## How do I get from the Møller diagrams to a collision count in a carbon film?

I want to derive the unpolarised cross section for $e^-e^-\to e^-e^-$ at tree level, including the exchange term, and see how its high- and low-energy limits follow. Then I want to use it for a 10 keV electron beam crossing a carbon hard-mask film whose electrons are treated as quasi-free. How many hard electron–electron collisions does one beam electron make?

---

## Answer

The route is a chain of eight problems, each using the results before it.

**Conventions.** Units have $\hbar=c=1$ until the last problem. The metric is $(+,-,-,-)$, $\alpha=e^2/4\pi$, and $m$ is the electron mass. Spinors satisfy $\bar u u=2m$, so a spin sum gives $\sum u\bar u=\not p+m$. The incoming momenta are $p_1,p_2$ and the outgoing ones $p_3,p_4$. In the centre-of-mass (cm) frame each electron has energy $E$ and momentum of magnitude $p$, and $\theta$ is the angle between $\mathbf p_1$ and $\mathbf p_3$. The invariants are

$$s=(p_1+p_2)^2,\qquad t=(p_1-p_3)^2,\qquad u=(p_1-p_4)^2 .$$

### Problem 1: Kinematics

*Express the invariants and the scalar products in cm variables. Then relate them to a collision with a target electron at rest, where the beam electron has kinetic energy $T$ and the target receives kinetic energy $W$.*

**Solution.** In the cm frame,

$$s=4E^2,\qquad t=-4p^2\sin^2\tfrac\theta2,\qquad u=-4p^2\cos^2\tfrac\theta2,\qquad s+t+u=4m^2 .$$

Momentum conservation makes the scalar products equal in pairs:

$$a\equiv p_1\!\cdot p_2=p_3\!\cdot p_4=\tfrac s2-m^2=E^2+p^2,$$
$$b_t\equiv p_1\!\cdot p_3=p_2\!\cdot p_4=m^2-\tfrac t2,\qquad b_u\equiv p_1\!\cdot p_4=p_2\!\cdot p_3=m^2-\tfrac u2 .$$

Eliminating one invariant through $s+t+u=4m^2$ gives

$$b_u=a+\tfrac t2,\qquad b_t=a+\tfrac u2 .$$

With the target at rest, $s=2m^2+2m(m+T)=4m^2+2mT$. Hence

$$E^2=m^2+\tfrac12mT,\qquad p^2=\tfrac12mT .$$

If $p_4$ is the recoiling target, then $t=(p_2-p_4)^2=2m^2-2m(m+W)=-2mW$. Comparison with $t=-2mT\sin^2(\theta/2)$ yields

$$\varepsilon\equiv\frac WT=\sin^2\frac\theta2 .$$

Exchanging the outgoing electrons sends $\theta\to\pi-\theta$ and $\varepsilon\to1-\varepsilon$.

### Problem 2: The two squared diagrams

*Write the tree amplitude and evaluate the squares of its two terms, summed over all spins.*

**Solution.** One photon is exchanged, and the outgoing electrons can be attached in two ways. Fermi statistics gives the two attachments opposite signs. In Feynman gauge, up to an overall phase,

$$\mathcal M=e^2\left[\frac{(\bar u_3\gamma^\mu u_1)(\bar u_4\gamma_\mu u_2)}{t}-\frac{(\bar u_4\gamma^\mu u_1)(\bar u_3\gamma_\mu u_2)}{u}\right].$$

The square of the first numerator is a product of two traces of the form

$$\mathrm{Tr}[(\not p_3+m)\gamma^\mu(\not p_1+m)\gamma^\nu]=4\left[p_3^\mu p_1^\nu+p_3^\nu p_1^\mu-g^{\mu\nu}(b_t-m^2)\right].$$

Contracting this with the corresponding trace for $p_4,p_2$ gives

$$D_t=16\left[2a^2+2b_u^2-4b_t(b_t-m^2)+4(b_t-m^2)^2\right]=32\left[a^2+b_u^2-2m^2(b_t-m^2)\right].$$

Since $b_t-m^2=-t/2$,

$$D_t=32\,(a^2+b_u^2+m^2t).$$

The second numerator follows by exchanging $p_3$ and $p_4$:

$$D_u=32\,(a^2+b_t^2+m^2u).$$

### Problem 3: The interference

*Evaluate the spin-summed product of the first numerator with the complex conjugate of the second, and collect the spin-averaged $|\mathcal M|^2$.*

**Solution.** The spinors now link into a single trace,

$$X=\mathrm{Tr}\left[(\not p_3+m)\gamma^\mu(\not p_1+m)\gamma^\nu(\not p_4+m)\gamma_\mu(\not p_2+m)\gamma_\nu\right].$$

The contraction over $\mu$ uses $\gamma^\mu\gamma^\nu\gamma_\mu=-2\gamma^\nu$, $\gamma^\mu\not A\not B\gamma_\mu=4(A\!\cdot\! B)$ and $\gamma^\mu\not A\not B\not C\gamma_\mu=-2\not C\not B\not A$:

$$\gamma^\mu(\not p_1+m)\gamma^\nu(\not p_4+m)\gamma_\mu=-2\not p_4\gamma^\nu\not p_1+4m(p_1+p_4)^\nu-2m^2\gamma^\nu .$$

The three pieces, contracted over $\nu$ and traced, contribute in order

$$-32a^2+16m^2b_u,\qquad 16m^2(p_2+p_3)\!\cdot\!(p_1+p_4)=32m^2a'\!,\qquad 16m^2b_u-32m^4,$$

where $2a'=(p_2+p_3)\cdot(p_1+p_4)=2a+2b_t$ without the factor $16m^2$, so $a'=a+b_t$. Therefore

$$X=-32a^2+32m^2(a+b_t+b_u)-32m^4 .$$

Taking the product of $p_1$ with $p_1+p_2=p_3+p_4$ gives $m^2+a=b_t+b_u$, and so

$$X=-32\,a(a-2m^2).$$

The cross term in $|\mathcal M|^2$ is $-2e^4X/(tu)$. Averaging over the four initial spin states gives $\overline{|\mathcal M|^2}=e^4F$ with

$$F=\frac{8(a^2+b_u^2+m^2t)}{t^2}+\frac{8(a^2+b_t^2+m^2u)}{u^2}+\frac{16a(a-2m^2)}{tu}.$$

### Problem 4: The Møller cross section

*Convert $F$ into the differential cross section in the cm frame.*

**Solution.** For elastic scattering of equal masses,

$$\frac{d\sigma}{d\Omega}=\frac{\overline{|\mathcal M|^2}}{64\pi^2s}=\frac{\alpha^2F}{16E^2},$$

because $e^4=16\pi^2\alpha^2$ and $s=4E^2$. Inserting $b_u=a+t/2$ and $b_t=a+u/2$ gives

$$\frac F8=2a^2\left(\frac1{t^2}+\frac1{u^2}\right)+(a+m^2)\left(\frac1t+\frac1u\right)+\frac12+\frac{2a(a-2m^2)}{tu}.$$

Let $S=\sin^2\theta$. From $t+u=-4p^2$ and $tu=4p^4S$,

$$\frac1t+\frac1u=-\frac1{p^2S},\qquad \frac1{t^2}+\frac1{u^2}=\frac1{p^4S^2}-\frac1{2p^4S}.$$

Now replace $m^2$ by $a-2p^2$. The coefficient of $1/(p^4S)$ in $F/8$ becomes

$$-a^2-2p^2(a-p^2)+\tfrac12a(4p^2-a)=-\tfrac32a^2+2p^4 .$$

Hence

$$F=\frac4{p^4}\left[a^2\left(\frac4{S^2}-\frac3S\right)+p^4\left(1+\frac4S\right)\right].$$

With $a=2E^2-m^2$ and $p^2=E^2-m^2$ this is the Møller formula:

$$\boxed{\frac{d\sigma}{d\Omega}=\frac{\alpha^2(2E^2-m^2)^2}{4E^2(E^2-m^2)^2}\left[\frac4{\sin^4\theta}-\frac3{\sin^2\theta}+\frac{(E^2-m^2)^2}{(2E^2-m^2)^2}\left(1+\frac4{\sin^2\theta}\right)\right]}$$

It is symmetric under $\theta\to\pi-\theta$. The two outgoing electrons are identical, so an integrated cross section covers $0\le\theta\le\pi/2$ and counts each final state once.

### Problem 5: High energy

*Find the limit $m/E\to0$ at a fixed angle $0<\theta<\pi$.*

**Solution.** The prefactor tends to $\alpha^2/E^2$ and the ratio in front of the last bracket to $1/4$. This leaves

$$\frac{\alpha^2}{E^2}\left[\frac4{S^2}-\frac2S+\frac14\right]=\frac{\alpha^2(4-S)^2}{4E^2S^2}.$$

With $4-S=3+\cos^2\theta$ and $s=4E^2$,

$$\frac{d\sigma}{d\Omega}\to\frac{\alpha^2}{s}\,\frac{(3+\cos^2\theta)^2}{\sin^4\theta}.$$

### Problem 6: Low energy

*Find the leading term of the tree-level cross section for $p/m\to0$ at a fixed angle $0<\theta<\pi$, and interpret its three parts.*

**Solution.** In this limit $a$, $b_t$ and $b_u$ all tend to $m^2$, while $t$ and $u$ vanish as $p^2$. The function $F$ of Problem 3 reduces to

$$F\to16m^4\left[\frac1{t^2}+\frac1{u^2}-\frac1{tu}\right].$$

Using $E\to m$ and the half-angle forms of $t$ and $u$,

$$\frac{d\sigma}{d\Omega}\to\frac{\alpha^2m^2}{16p^4}\left[\frac1{\sin^4(\theta/2)}+\frac1{\cos^4(\theta/2)}-\frac1{\sin^2(\theta/2)\cos^2(\theta/2)}\right].$$

This is the Mott exchange formula at lowest order in $\alpha$. Its terms are direct scattering, exchange scattering and their interference. To see the spin weights, set $f=1/\sin^2(\theta/2)$ and $g=1/\cos^2(\theta/2)$. The spin singlet has the symmetric orbital amplitude $f+g$, and the triplet has $f-g$. With statistical weights $1/4$ and $3/4$,

$$\tfrac14(f+g)^2+\tfrac34(f-g)^2=f^2+g^2-fg,$$

which reproduces the bracket and the sign of its last term.

### Problem 7: Energy transfer to an electron at rest

*Rewrite the cross section in terms of $\varepsilon=W/T$. Integrate it over all collisions in which the slower outgoing electron has kinetic energy at least $W_c=\varepsilon_cT$, with $0<\varepsilon_c<1/2$.*

**Solution.** Let $\gamma=1+T/m$ be the Lorentz factor of the beam electron. Problem 1 gives

$$E^2=\tfrac12m^2(\gamma+1),\qquad p^2=\tfrac12m^2(\gamma-1),\qquad 2E^2-m^2=m^2\gamma .$$

Also $\sin^2\theta=4\varepsilon(1-\varepsilon)$, and integration over the azimuth gives $d\Omega\to4\pi\,d\varepsilon$. The Møller formula becomes

$$\frac{d\sigma}{d\varepsilon}=\frac{2\pi\alpha^2\gamma^2}{m^2(\gamma+1)(\gamma-1)^2}\left[\frac1{\varepsilon^2(1-\varepsilon)^2}-\frac3{\varepsilon(1-\varepsilon)}+\left(\frac{\gamma-1}\gamma\right)^2\left(1+\frac1{\varepsilon(1-\varepsilon)}\right)\right].$$

Calling the slower outgoing electron the recoil restricts $\varepsilon$ to $\varepsilon_c\le\varepsilon\le1/2$. The first two terms combine into

$$\frac1{\varepsilon^2}+\frac1{(1-\varepsilon)^2}-\frac1{\varepsilon(1-\varepsilon)} .$$

With $L=\ln[(1-\varepsilon_c)/\varepsilon_c]$, the required integrals are

$$\int_{\varepsilon_c}^{1/2}\!\left[\frac1{\varepsilon^2}+\frac1{(1-\varepsilon)^2}\right]d\varepsilon=\frac{1-2\varepsilon_c}{\varepsilon_c(1-\varepsilon_c)},\qquad \int_{\varepsilon_c}^{1/2}\!\frac{d\varepsilon}{\varepsilon(1-\varepsilon)}=L .$$

Therefore

$$\sigma_c=\frac{2\pi\alpha^2\gamma^2}{m^2(\gamma+1)(\gamma-1)^2}\left[\frac{1-2\varepsilon_c}{\varepsilon_c(1-\varepsilon_c)}-L+\left(\frac{\gamma-1}\gamma\right)^2\left(\frac12-\varepsilon_c+L\right)\right].$$

For $\gamma\to1$ at fixed $\varepsilon_c$, the leading term is

$$\sigma_c^{\rm low}=\frac{\pi\alpha^2}{T^2}\left[\frac{1-2\varepsilon_c}{\varepsilon_c(1-\varepsilon_c)}-L\right].$$

### Problem 8: The carbon film

*A 10 keV electron crosses a model carbon hard-mask film of thickness 20 nm at normal incidence. Find the mean number of hard collisions it makes with the film's electrons.*

**Solution.** The model has these premises:

- The film has an assumed density of 10²³ carbon atoms per cm³, with six electrons per atom.
- Quasi-free means that each of these electrons is treated as free and at rest, and that they scatter independently.
- A collision counts as hard if the slower outgoing electron has at least an assumed 1 keV.
- The beam electron follows a straight path, and its energy is held at $T$ throughout the film.

Restoring $\hbar$ and $c$ replaces $\alpha/m$ by $r_0=\alpha\hbar/(mc)$ and makes $\gamma=1+T/(mc^2)$. The inputs to the cross section are then

| Quantity | Value |
|---|---|
| $\gamma$ | 1.0196 |
| cm momentum $pc=\sqrt{mc^2T/2}$ | 50.5 keV |
| $\varepsilon_c=W_c/T$ | 0.100 |
| $r_0$ | 2.82 fm |

Problem 7 gives a hard-collision cross section per electron of

$\sigma_c=$ 4.49 × 10⁻²¹ cm².

The low-energy expression, with $\alpha$ replaced by $\alpha\hbar c$, gives 4.36 × 10⁻²¹ cm². The full result is larger by the factor 1.030.

The two cross sections lie close together at the beam energy of this problem and separate as $T$ rises, with the low-energy expression falling well below the full result. The curves show $\sigma_c$ and $\sigma_c^{\rm low}$ per electron against $T$, with the threshold held fixed at $W_c=$ 1 keV.

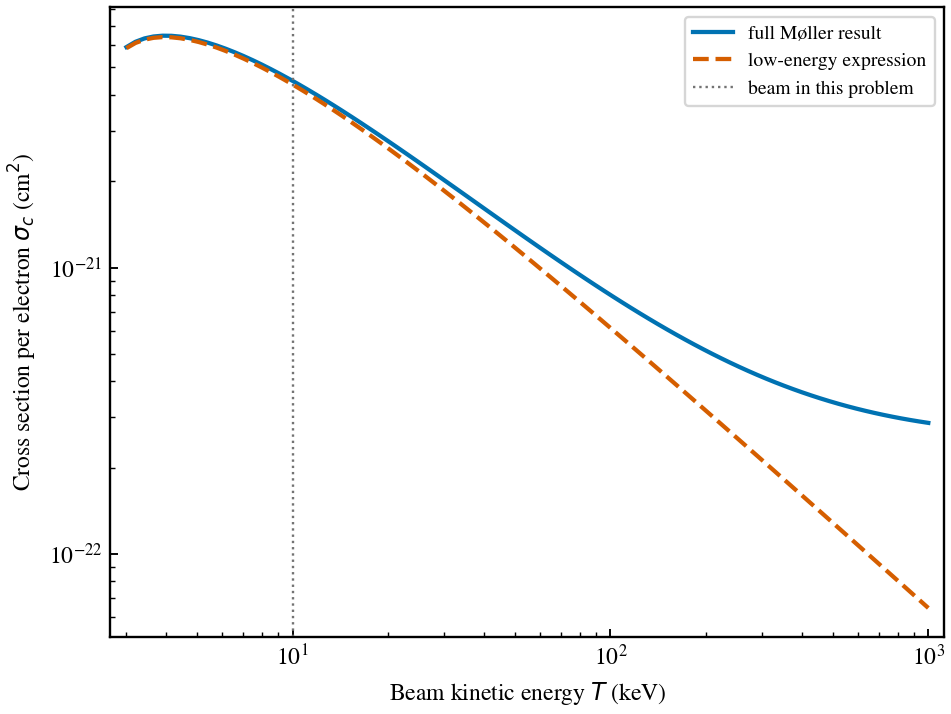

Exchange interference can be read off from the low-energy bracket. The term $-L$ removes 24.7 percent of the sum of the direct and exchange terms.

With electron density $n_e=6n_{\rm C}$ and thickness $d$, the mean number of hard collisions per beam electron is

$$\bar N=n_e\,d\,\sigma_c .$$

For this film $\bar N=$ 0.00539, or **one hard collision per 186 beam electrons on average**. This is the result of the stated free-electron model with its assumed atom density and energy threshold.